# Inferring the injection law from time-averaged diffusivities

## Statement

During parabolic oxidation of silicon from a bare surface at fixed temperature, let the oxide thickness be $x=\sqrt{Bt}$ and the growth rate $v=dx/dt$. The interstitial supersaturation $S$, the ratio of the interstitial concentration to its equilibrium value, is taken to follow

$$E(t)\equiv S(t)-1=K\left(\frac{v}{v_0}\right)^n,\qquad 0<n<2,$$

throughout the oxidation and at the depth of the dopant. The chosen reference rate $v_0$ makes $K$ dimensionless. The mean excess from zero to $t$ is then

$$\bar E(t)=\frac{E(t)}{1-n/2}.$$

A dilute dopant that diffuses by interstitials alone ($f=1$) has $D(t)=D^*S(t)$, where $D^*$ is its diffusivity in an inert ambient. The same factor therefore relates its average and final excess diffusivities.

Let $\bar D_1,\bar D_2$ be the averages over oxidations of duration $t_1<t_2$, and let $x_2$ be the final thickness of the longer one. With $\bar E_i=\bar D_i/D^*-1$, $L=\ln(t_2/t_1)$ and $v_2=x_2/(2t_2)$,

$$n=\frac{2}{L}\ln\frac{\bar E_1}{\bar E_2},\qquad K=\left(1-\frac n2\right)\bar E_2\left(\frac{v_2}{v_0}\right)^{-n}.$$

## Problem

The following values are made for the exercise and rounded as data are. They describe two silicon wafers with a model dopant of $f=1$, oxidized at the same temperature.

| Quantity | Shorter oxidation | Longer oxidation |
|---|---|---|
| Duration (s) | 1800 | 28800 |
| Oxide thickness (nm) | 376 | 1500 |
| Mean diffusivity (cm²/s) | 7.62 × 10⁻¹⁴ | 5.54 × 10⁻¹⁴ |

The inert reference is $D^*$ = 1.50 × 10⁻¹⁴ cm²/s, and the reference rate is chosen as $v_0$ = 0.02 nm/s. The relative standard errors are 2% for each mean diffusivity, 3% for $D^*$ and 1% for each thickness. The errors are independent, and the durations are taken as free of error.

Find $n$, $K$ and the excess at the end of the longer oxidation, with their standard errors.

## Proof of the inversion

Differentiating the thickness law gives $v=\tfrac12\sqrt{B/t}=x/(2t)$. Hence $E(s)=E(t)(s/t)^{-n/2}$ and, with $y=s/t$,

$$\bar E(t)=E(t)\int_0^1 y^{-n/2}\,dy=\frac{E(t)}{1-n/2}.$$

The integral converges because $n<2$. Since $D^*$ is constant, averaging $D=D^*S$ gives $\bar D/D^*-1=\bar E$.

The factor $1-n/2$ is the same for both durations, so $\bar E_1/\bar E_2=(t_2/t_1)^{n/2}$. Its logarithm gives $n$. Inserting $E(t_2)=(1-n/2)\bar E_2$ into the injection law at $v_2$ gives $K$.

Because the factor $1-n/2$ is the same for all durations, the mean excess $\bar E(t)$ and the excess $E(t)$ reached at time $t$ are parallel straight lines on logarithmic axes, plotted here for the data of the problem, which give $n$ = 0.300. The two mean excesses fix the common slope $-n/2$, and the line for $E(t)$ lies below that for the mean at every time.

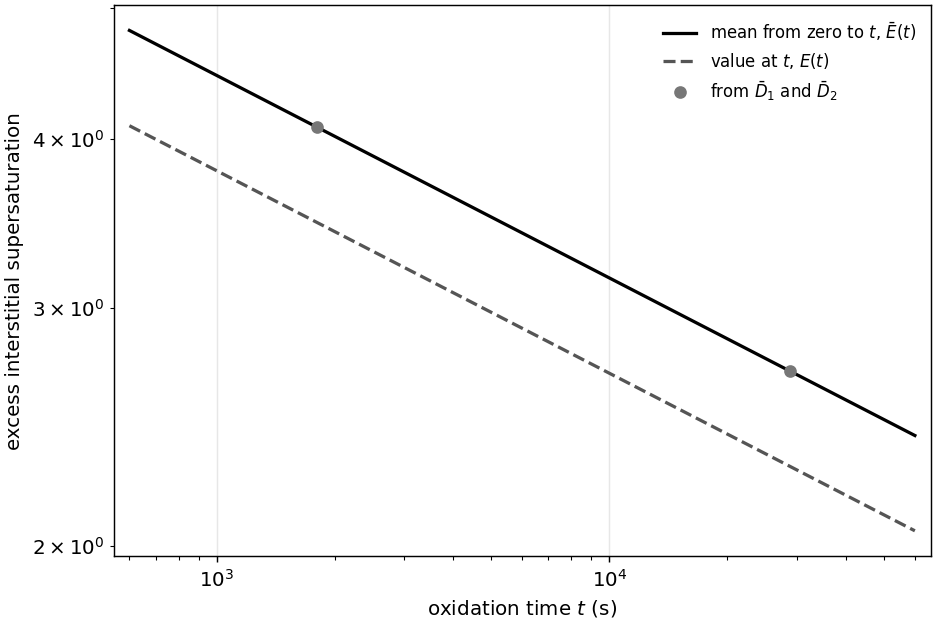

## Propagation of errors

Let $\varepsilon_1,\varepsilon_2,\varepsilon_0,\varepsilon_x$ be small relative errors of $\bar D_1,\bar D_2,D^*,x_2$. To first order,

$$\delta\ln\bar E_i=g_i(\varepsilon_i-\varepsilon_0),\qquad g_i=1+\frac1{\bar E_i}.$$

The formula for $n$ therefore yields

$$\delta n=\frac2L\left[g_1\varepsilon_1-g_2\varepsilon_2-(g_1-g_2)\varepsilon_0\right].$$

Differentiating $\ln K$, with $\delta\ln v_2=\varepsilon_x$, gives

$$\delta\ln K=g_2(\varepsilon_2-\varepsilon_0)-A\,\delta n-n\varepsilon_x,\qquad A=\frac1{2-n}+\ln\frac{v_2}{v_0}.$$

The error of $n$ shares its sources with that of $\bar E_2$, so terms must be collected before squaring:

$$\delta\ln K=c_1\varepsilon_1+c_2\varepsilon_2+c_0\varepsilon_0-n\varepsilon_x,$$

$$c_1=-\frac{2A}{L}g_1,\quad c_2=\left(1+\frac{2A}{L}\right)g_2,\quad c_0=-g_2+\frac{2A}{L}(g_1-g_2).$$

With $\sigma_D,\sigma_0,\sigma_x$ the relative standard errors of the data, independence gives

$$\sigma_n=\frac2L\sqrt{(g_1^2+g_2^2)\sigma_D^2+(g_1-g_2)^2\sigma_0^2},$$

$$\frac{\sigma_K}{K}=\sqrt{(c_1^2+c_2^2)\sigma_D^2+c_0^2\sigma_0^2+n^2\sigma_x^2}.$$

For $E(t_2)=(1-n/2)\bar E_2$ the same expression holds with $A$ replaced by $1/(2-n)$ and the thickness term removed.

## Solution

The thickness ratio is 3.99, against $\sqrt{t_2/t_1}$ = 4 for parabolic growth. The relative difference is smaller than the error of one thickness, so the data are consistent with the growth law.

The mean excesses are $\bar E_1$ = 4.08 and $\bar E_2$ = 2.69, and the final rate is $v_2$ = 0.0260 nm/s. The inferred parameters are

- $n$ = 0.300 ± 0.027
- $K$ = 2.12 ± 0.14, at the stated $v_0$
- $E(t_2)$ = 2.29 ± 0.13

The final excess diffusivity is $D^*E(t_2)$ = 3.43 × 10⁻¹⁴ cm²/s. Equating the mean excess with the final one would overestimate $E(t_2)$ by the factor 1.18.

The error of $D^*$ contributes less to $\sigma_n$ than that of either mean diffusivity, because it enters through the difference $g_1-g_2$. In $\sigma_K$, $D^*$ and $\bar D_2$ each contribute more than $\bar D_1$ or the thickness.